\section*{Diffusion--segregation flux: limits and scaling}

\subsection*{Flux law and premises}

I consider a dilute species of concentration $C(x,t)$ in a solid whose equilibrium solubility $m(x)$ depends on position but not on time or on $C$. Gold crossing a phosphorus profile in silicon at 900\,$^\circ$C sets the geometry. I assume local equilibrium between the forms of the species, so that one effective diffusivity $D$ describes its transport. Positive $J$ points along $+x$.

The chemical potential is $\mu=\mu^\circ(x)+k_BT\ln C$, with any electrostatic energy included in $\mu^\circ$. Equilibrium with one common reference phase at $\mu_{\rm ref}$ defines $m\propto\exp[(\mu_{\rm ref}-\mu^\circ)/k_BT]$, hence $\mu=k_BT\ln(C/m)+\text{const}$. With the Einstein mobility $D/k_BT$,
\begin{equation}
J=-\frac{DC}{k_BT}\frac{d\mu}{dx}
=-D\left(\frac{dC}{dx}-\frac{C}{m}\frac{dm}{dx}\right)
=-Dm\frac{d}{dx}\left(\frac{C}{m}\right).
\end{equation}
For $D,m>0$, zero flux means that $C/m$ is constant.

For the profile I take the model
\begin{equation}
m(x)=m_0\left(1+Ke^{-x/\lambda}\right),\qquad 0\le x\le H,
\end{equation}
with constant $D$, sealed faces at $0$ and $H$, and a uniform initial concentration $C_0$. The assumed parameters are $K=2000$, $\lambda=500$ nm and $D=10^{-7}$ cm$^2$/s; the wafer thickness is given as $H=0.05$ cm. All numbers below therefore belong to this model.

\subsection*{Dimensional analysis}

Multiplying $m$ by a constant leaves $J$ unchanged, so $m_0$ drops out. The transport equation is linear in $C$, so $C_0$ sets the concentration scale. What remains is
\begin{equation}
\frac{C}{C_0}=F\left(\frac{x}{H},\frac{Dt}{H^2},\frac{\lambda}{H},K\right).
\end{equation}
Changing $D$ rescales time and leaves the equilibrium state alone. I use the activity $a=Cm_0/m$, which has the units of concentration and equals $C$ where $m=m_0$.

\subsection*{Drift: weak and strong enhancement}

The gradient of $m$ acts as a drift velocity $v=D\,d\ln m/dx$. With $y=Ke^{-x/\lambda}$,
\begin{equation}
v=-\frac{D}{\lambda}\frac{y}{1+y}
=\begin{cases}
-(D/\lambda)(y-y^2+\dots), & y\ll1,\\
-(D/\lambda)(1-1/y+\dots), & y\gg1.
\end{cases}
\end{equation}
Small $K$ gives a drift proportional to $K$; large $K$ gives a saturated drift near the surface. For $K>1$ the crossover $y=1$ lies at $x_*=\lambda\ln K=3800$ nm. The standard potential $\mu^\circ$ at the surface lies $k_BT\ln(1+K)=0.768$ eV below its value where $m=m_0$.

\subsection*{The abrupt step}

Let $m$ pass from $m_1$ to $m_2=rm_1$ over a width $w$. Integrating the flux law gives
\begin{equation}
\frac{C_1}{m_1}-\frac{C_2}{m_2}=\int_0^w\frac{J}{Dm}\,dx .
\end{equation}
For bounded $J$ and $Dm$ bounded away from zero, the right side vanishes as $w\to0$, and $C_2/C_1=m_2/m_1$.

To get the correction I take uniform $J$ and $D$ in an exponential ramp $m=m_1r^{x/w}$, with $r>1$:
\begin{equation}
\frac{C_2}{C_1}=r\left[1-\frac{Jw}{DC_1}\Phi(\ln r)\right],\qquad
\Phi(p)=\frac{1-e^{-p}}{p}.
\end{equation}
The limits are $\Phi=1-p/2+\dots$ for small $p$ and $\Phi=(1-e^{-p})/p\to1/p$ for large $p$; the leading forms meet at $p=1$. The step condition holds for $w\ll w_*=DC_1/[J\Phi(\ln r)]$ when $J>0$.

\subsection*{Equilibrium: capacity against thickness}

I express the extra capacity of the layer as a length of undoped material,
\begin{equation}
G=\int_0^H\left(\frac{m}{m_0}-1\right)dx=KH\,\Phi(H/\lambda),\qquad g=\frac{G}{H}.
\end{equation}
A shallow profile, $\lambda\ll H$, has $G\to K\lambda$, with relative correction $-e^{-H/\lambda}$. A deep one, $\lambda\gg H$, has $G=KH(1-H/2\lambda+\dots)$. Conservation of the species then gives
\begin{equation}
\frac{a_\infty}{C_0}=\frac{1}{1+g}
=\begin{cases}1-g+\dots, & g\ll1,\\ 1/g-1/g^2+\dots, & g\gg1.\end{cases}
\end{equation}
The crossover is $g=1$, which for a shallow profile means $K=H/\lambda=1000$. Here $g=2$, and the equilibrium activity is 0.333 of $C_0$.

\subsection*{Kinetics in the sheet limit}

Now let $\lambda/H\to0$ and $K\to\infty$ at fixed $G=K\lambda$. Since $m_0/m\le1$, a bounded flux produces a vanishing drop of $a$ across the layer. The layer becomes a store at $x=0$, initially empty in this limit:
\begin{equation}
\frac{\partial a}{\partial t}=D\frac{\partial^2a}{\partial x^2},\qquad
G\frac{\partial a}{\partial t}\bigg|_0=D\frac{\partial a}{\partial x}\bigg|_0,\qquad
\frac{\partial a}{\partial x}\bigg|_H=0 .
\end{equation}

\paragraph{Early times.} Before the back face matters I let $H\to\infty$. The Laplace transform at the surface is $\tilde a=C_0/s-C_0/[\sqrt s(\sqrt s+\sqrt D/G)]$, so with $\theta=Dt/G^2$
\begin{equation}
\frac{a(0,t)}{C_0}=1-e^{\theta}\operatorname{erfc}\sqrt\theta
=\begin{cases}
2\sqrt{\theta/\pi}-\theta+\dots, & \theta\ll1,\\
1-1/\sqrt{\pi\theta}+\dots, & \theta\gg1.
\end{cases}
\end{equation}
The amount captured per area is $Ga(0,t)$. For small $\theta$ it is $2C_0\sqrt{Dt/\pi}-C_0Dt/G$: the leading term does not contain the capacity. The leading forms meet at $\theta=\pi/4$, that is, at $t_G=\pi G^2/4D$.

\paragraph{Late times.} Modes $\cos[q(1-x)/H']$ with $x$ measured in units of $H$ need no separate length, so I set $H'=1$ there. The store condition becomes
\begin{equation}
\tan q=-gq,
\end{equation}
and projecting the initial state with the store included in the weight gives
\begin{equation}
\frac{a(0,t)}{C_0}=\frac1{1+g}-\sum_n\frac{2g}{1+g+g^2q_n^2}\,e^{-q_n^2Dt/H^2}.
\end{equation}
The slowest root lies between $\pi/2$ and $\pi$, with
\begin{equation}
q_1=\pi(1-g+\dots)\ (g\ll1),\qquad
q_1=\frac{\pi}{2}+\frac{2}{\pi g}+\dots\ (g\gg1).
\end{equation}
I place the crossover at the midpoint $q_1=3\pi/4$, where $g=4/(3\pi)$. The relaxation time $\tau=H^2/(Dq_1^2)$ thus rises from $H^2/(\pi^2D)$ to $4H^2/(\pi^2D)$: unlimited capacity slows the final approach by a factor of four.

\subsection*{Numbers for the model}

For an anneal of 600 s I find:

\begin{center}
\begin{tabular}{ll}
Quantity & Value\\ \hline
$\theta=Dt/G^2$ & 0.00600\\
Captured fraction, half-space & 0.163\\
Captured fraction, two-term limit & 0.163\\
Captured fraction, six wafer modes & 0.163\\
Equilibrium captured fraction $g/(1+g)$ & 0.667\\
$q_1$, sheet condition & 1.84\\
$q_1$, large-$g$ form & 1.89\\
$\tau$ & 7410 s\\
$t_G$ & 7.85 × 10⁴ s
\end{tabular}
\end{center}

Since $\tau<t_G$, the wafer relaxes before a half-space would reach its capacity crossover. The half-space saturation regime needs $G^2\ll Dt\ll H^2$, hence $g\ll1$.

The captured fraction in the wafer first follows the half-space result, then drops below it and levels off at $g/(1+g)$, while the half-space curve climbs past that value. Both sheet-limit solutions are plotted against anneal time, with $K=2000$, $\lambda=500$ nm, $D=10^{-7}$ cm$^2$/s and $H=0.05$ cm held fixed; the vertical line marks $\tau$.

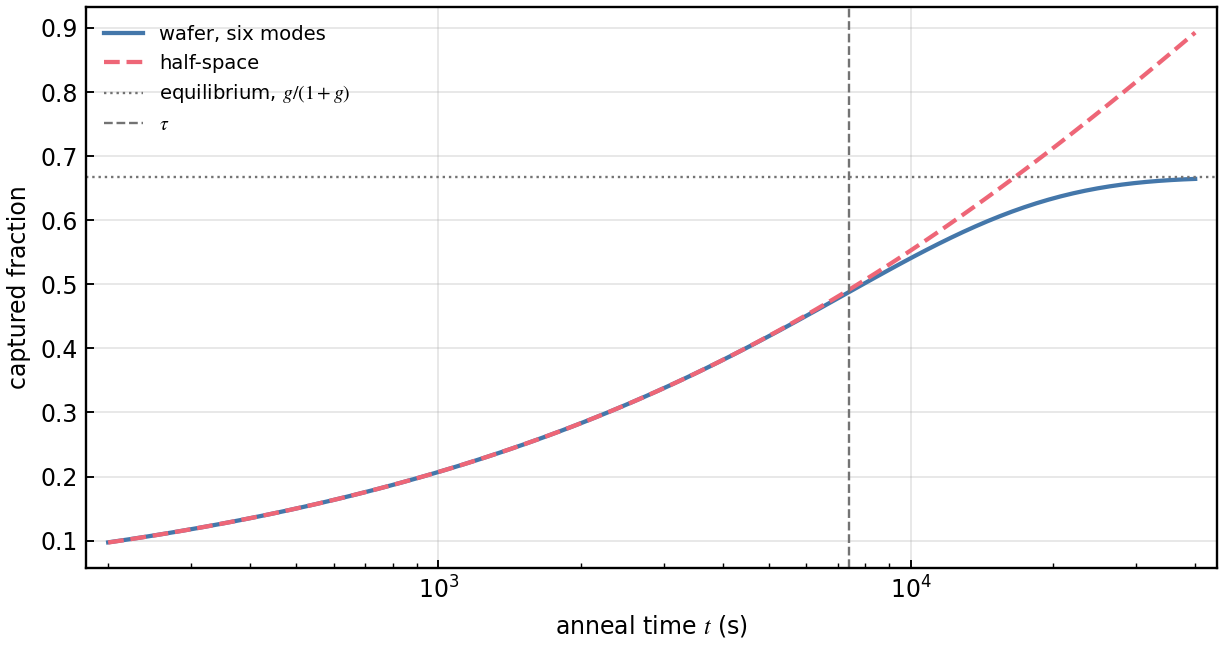

I check the sheet limit by diagonalising the transport operator for the full exponential profile on 80 cells. This gives $q_1=1.85$, within two percent of the sheet value.

Finally, I replace the profile edge by an exponential ramp with $w=\lambda$ and $r=1+K$, directed from the bulk into the layer. Taking $C_1=a(0,t)$ and the inward flux
\begin{equation}
J=\frac{C_0D}{G}\left(\frac1{\sqrt{\pi\theta}}-e^\theta\operatorname{erfc}\sqrt\theta\right)
\end{equation}
from the half-space solution, I find that $C_2/C_1$ falls short of $m_2/m_1$ by a fraction 0.00512 at the end of the anneal. The step condition therefore holds to better than one percent for this ramp, while the wafer as a whole is still far from equilibrium: the captured fraction is less than a third of its final value.